Student: The area-average law puts the vacuum level far above a patchy surface at Σ f_i Φ_i, where patch i has work function Φ_i and covers a fraction f_i of the area. It assumes a flat surface. Suppose the Au stripes of an Au and Al test electrode stand a little higher than the Al stripes. Why should that matter far away, where every lateral detail has died out?

Lecturer: Relief shifts the level by an amount that does not fall off with distance. To find the shift, fix the premises first. The electrode is an infinite conductor whose stripes run along y and repeat with period L along x, and z points into the vacuum. Au covers |x| < fL/2 in each period and Al covers the rest, with 0 < f < 1. The metals are in contact and in equilibrium, so they share one Fermi level, which is our zero of energy.

The local vacuum level U(x,z) is the electrostatic potential energy of an electron, without its own image term. All lengths are taken to be large on the atomic scale, so the work function enters as a boundary value: U = Φ(x) on the surface, where Φ(x) is Φ_Au or Φ_Al. The vacuum holds no charge, so U obeys Laplace's equation. No external field is applied, so U stays bounded as z → ∞.

Student: How does the law follow from that when the surface is the plane z = 0?

Lecturer: Write k = 2π/L and ΔΦ = Φ_Au − Φ_Al. The bounded periodic solutions that are even in x are a constant and the functions cos(nkx) exp(−nkz), with n = 1, 2, 3, … Matching them to the Fourier series of Φ(x) gives

U(x,z) = Φ_av + Σ A_n cos(nkx) exp(−nkz),   (1)

Φ_av = f Φ_Au + (1 − f) Φ_Al,   A_n = [2ΔΦ/(nπ)] sin(nπf).   (2)

The far level U_∞ is therefore the area average Φ_av. Since A_1 is not zero, the leading lateral variation decays as exp(−2πz/L).

Student: But I can get a constant mean without any Fourier series. Let ⟨…⟩ be the average over one period in x. Averaging Laplace's equation removes the x derivative and leaves d²⟨U⟩/dz² = 0. A bounded linear function is constant, so ⟨U⟩ = U_∞ at each height. Where did I use flatness?

Lecturer: You have not used it yet. Your argument holds on each horizontal line that lies wholly in the vacuum. Flatness enters in the next step, when you lower that line onto the surface and replace ⟨U⟩ by ⟨Φ⟩. If the surface is z = h(x), the line has to stop at the crests. It then passes above the troughs, and the values of U there are not the boundary values.

Student: Then why not average Φ over the true, tilted area?

Lecturer: The true length element is dℓ = √(1 + h′²) dx, with h′ = dh/dx, and it differs from dx at second order in the relief. The correction we are about to find is of first order, so true area cannot supply it.

We drop flatness and keep the other premises. Let h(x) be smooth and have period L, let f denote the fraction of projected area, and assume that each metal keeps its work function where it is tilted. Introduce a periodic function G(x,z) that obeys Laplace's equation, vanishes on the surface, and has ∂G/∂z → 1 far above it. Apply Green's second identity to U and G over one period, from the surface up to a great height.

The two sides cancel by periodicity. On the top, G ∂U/∂z tends to zero, because G grows linearly while ∂U/∂z decays exponentially, and U ∂G/∂z integrates to L U_∞. On the surface G = 0 and U = Φ. With ν the normal pointing into the vacuum, what remains is

U_∞ = (1/L) ∫ Φ (∂G/∂ν) dℓ = ⟨Φ w⟩,   (3)

where the weight per projected area is

w(x) = ∂G/∂z − h′ ∂G/∂x, evaluated at z = h(x).   (4)

Student: Φ jumps at each stripe edge, and the field diverges there. Is Green's identity still allowed?

Lecturer: Cut out each edge with a small arc of radius r. On the arc U is bounded, its gradient is of order 1/r, and G is of order r. The integrand is thus bounded and the length of the arc goes to zero, so the edges add nothing.

Now read equation (3). Putting U = 1 shows that ⟨w⟩ = 1. By the maximum principle G is positive in the vacuum, so w is not negative. The far level is still a weighted mean of the work functions. Moreover, G is proportional to the potential outside a uniform conductor of the same shape in an applied field that is uniform far away. Each patch therefore counts in proportion to the charge that such a field would induce on it. For a plane, G = z and w = 1, and we recover the area average.

Student: That trades one unknown function for another. What is w when the surface is not a plane?

Lecturer: Take a smooth profile of small slope and expand in its amplitude. Measure z from the mean height and write

h(x) = Σ [h_n cos(nkx) + g_n sin(nkx)].

To first order,

G = z − Σ [h_n cos(nkx) + g_n sin(nkx)] exp(−nkz).

This obeys Laplace's equation and has the required slope far away. On the surface the exponentials can be replaced by 1 at this order, so G = h − h = 0 there. In equation (4) the product h′ ∂G/∂x is of second order, which leaves

w(x) = 1 + Σ nk [h_n cos(nkx) + g_n sin(nkx)].   (5)

Insert this in equation (3). The sine terms drop out because Φ(x) is even, and each cosine term gives nk h_n A_n/2. Call the shift δ = U_∞ − Φ_av and its first-order part δ₁. With A_n from equation (2),

δ₁ = (2ΔΦ/L) Σ h_n sin(nπf).   (6)

For a single wave of crest-to-trough height H with a crest at x = x₀, the profile is h = (H/2) cos[k(x − x₀)]. Then h_1 = (H/2) cos(kx₀), and

δ₁ = ΔΦ (H/L) sin(πf) cos(kx₀).   (7)

Student: So the sign depends on where the crests lie?

Lecturer: Yes. By equation (5) the crests of this wave gain weight and the troughs lose it. Crests centred on Au, x₀ = 0, pull the far level toward Φ_Au. Crests centred on Al, x₀ = L/2, pull it toward Φ_Al. At x₀ = L/4 the first-order shift vanishes. The case f = 1/2 with x₀ = 0 also settles your proposal about true area: the two metals then have equal true areas by symmetry, yet the level moves by ΔΦ H/L.

Student: Can I put a raised Au bar with vertical walls into equation (6)?

Lecturer: A bar of height H has h_n = [2H/(nπ)] sin(nπf), by the same integral that gave A_n. At f = 1/2 the sum in equation (6) is then proportional to 1 + 1/3 + 1/5 + …, which diverges. We assumed a smooth profile of small slope, and a vertical wall violates that premise.

Student: Then I want the error for a smooth profile too. How do I know that the terms you dropped are smaller than the one you kept?

Lecturer: We can solve one smooth profile without expanding. Let s = u + iv, and map the half-plane v ≥ 0 onto the vacuum by

x + iz = s + ia exp(iks).

Put H = 2a and ε = ka = πH/L. For ε < 1 the derivative of the map, 1 − ε exp(iks), has a positive real part throughout the half-plane, so the map is conformal and one-to-one. The line v = 0 becomes the surface

x = u − a sin(ku),   z = a cos(ku).   (8)

This curve is a trochoid of crest-to-trough height H, with z now measured from midway between crest and trough. Since u − x is of order a, its height is a cos(kx) plus terms of order ka². To first order it is the wave of equation (7) with x₀ = 0.

A conformal map preserves Laplace's equation, and in the (u,v) plane the surface is flat. Equations (1) and (2) therefore hold in u and v, provided that f is replaced by the fraction of a period in u that Au occupies. Let the Au edge, x = fL/2, lie at ku = θ. That fraction is θ/π, and equation (8) gives

θ − ε sin θ = πf.   (9)

The left side increases with θ, so there is one root, and it lies between 0 and π. The far level is U_∞ = Φ_Al + ΔΦ θ/π, and the shift is

δ = ΔΦ (θ/π − f) = ΔΦ (H/L) sin θ.   (10)

Student: For small ε the root tends to πf, so equation (10) reproduces equation (7). What bounds the difference?

Lecturer: Equation (9) gives |θ − πf| ≤ ε, and a sine changes by no more than its argument does. Hence |sin θ − sin(πf)| ≤ ε, and for the trochoid

|δ − δ₁| ≤ |ΔΦ| ε²/π.   (11)

For stripes of equal width we can say more. Put θ = π/2 + η. Equation (9) becomes η = ε cos η, whose solution is η = ε − ε³/2 + O(ε⁵). The second-order term is absent, and

δ = δ₁ [1 − ε²/2 + O(ε⁴)].   (12)

Student: How many millielectronvolts is that for the Au and Al electrode?

Lecturer: Assign to the stripes the compiled values Φ_Au = 5.33 eV for Au(111) (Patra 2017) and Φ_Al = 4.31 eV for Al(100) (Tran 2019), so that ΔΦ = 1.02 eV. Take equal widths and a period L = 400 nm. The flat law gives Φ_av = 4.82 eV.

For the relief, assume the trochoid with Au on the crests and an assumed height H = 20 nm. The shifts are then results of this model electrode. We have ε = 0.157, and equation (7) gives δ₁ = 51 meV. Equation (11) guarantees that this is in error by at most 8.0 meV. Solving equation (9) gives δ = 50.4 meV, so the far level is U_∞ = 4.87 eV. Au covers half of the projected area but carries a weight θ/π = 0.549.

With two further assumed heights at the same period, the comparison is:

H = 5 nm:  ε = 0.0393,  δ₁ = 12.8 meV,  δ = 12.7 meV
H = 20 nm:  ε = 0.157,  δ₁ = 51 meV,  δ = 50.4 meV
H = 80 nm:  ε = 0.628,  δ₁ = 204 meV,  δ = 175 meV

The first-order value exceeds the full one by 0.077, 1.2 and 17 percent, in that order.

How high can the relief grow before the first-order result fails? The plot shows δ from equation (10), δ₁ from equation (7) and the lower bound from equation (11) against H, for equal widths, Au on the crests, L = 400 nm and ΔΦ = 1.02 eV. The full shift follows the straight line δ₁ closely at H = 20 nm and has bent clearly below it by H = 80 nm, but it stays well above the bound.

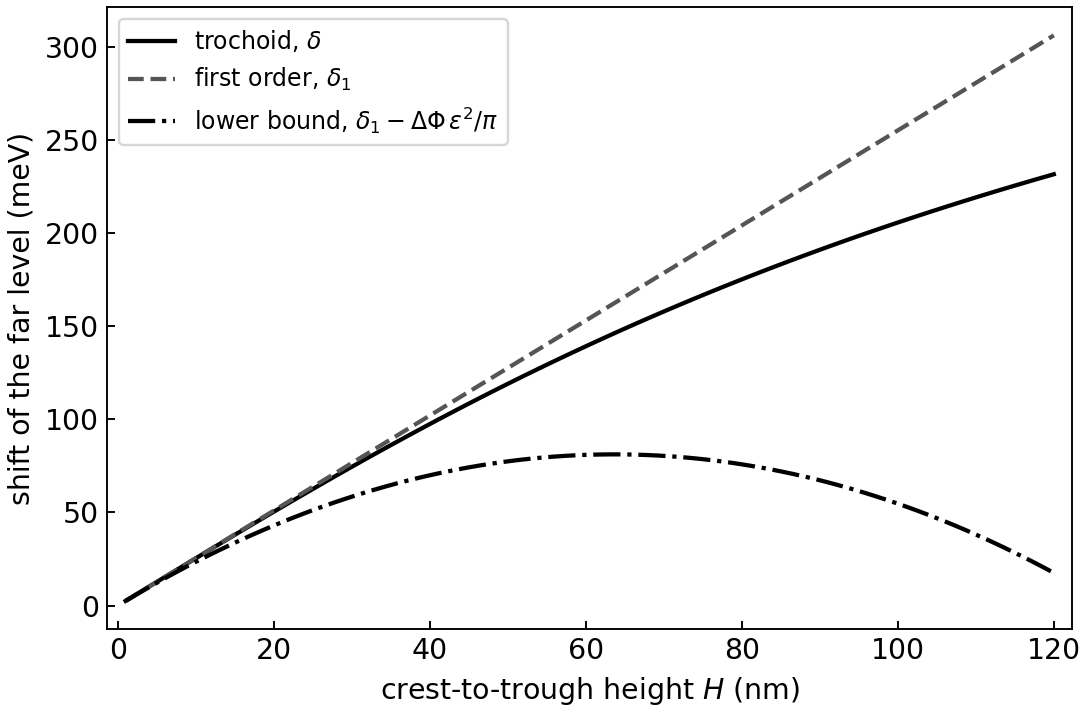

Student: The shift in the middle case is about a twentieth of the contrast ΔΦ. Is it not buried under the lateral variation? And does the relief change the decay length as well?

Lecturer: The decay length is unchanged. Above the crests U is still a bounded periodic solution of Laplace's equation, so its harmonics still decay as exp(−2πnz/L). The relief changes their coefficients. For the trochoid, s and x + iz differ by a term of order exp(−kz) at great height. The n = 1 term of equation (1), written in u and v, then gives

U = U_∞ + B_1 cos(kx) exp(−kz) + O[exp(−2kz)],   B_1 = (2ΔΦ/π) sin θ.   (13)

Dividing by equation (10) gives B_1/δ = 2/ε, whatever the values of f and ΔΦ. The amplitude of the leading harmonic thus falls to the size of the shift at the height

z* = [L/(2π)] ln(2/ε).   (14)

For H = 20 nm we find B_1 = 0.642 eV, a decay length L/(2π) = 63.7 nm and z* = 162 nm. Above z* the shift is the larger of the two. One period up, at z = L, the leading harmonic has an amplitude of 1.20 meV, while the shift is still 50.4 meV.

Student: So moving away removes the lateral variation and leaves the shift. Two electrodes with the same area fractions can then have different far levels.

Lecturer: They can. At f = 1/2, exchanging the two metals reverses the sign of ΔΦ and leaves Φ_av unchanged. With Al on the crests the same model gives U_∞ = 4.77 eV, which is 101 meV below the value with Au on the crests.

Equation (10) also gives a flatness tolerance for the trochoidal electrode. For the trochoid |δ| ≤ |ΔΦ| H/L at any coverage, so the controlling quantity is the ratio of height to period. To keep the area-average law within 10 meV for this profile and these two work functions, it suffices that H/L stay below 0.98 percent. At a period of 400 nm that is a crest-to-trough height of 3.9 nm.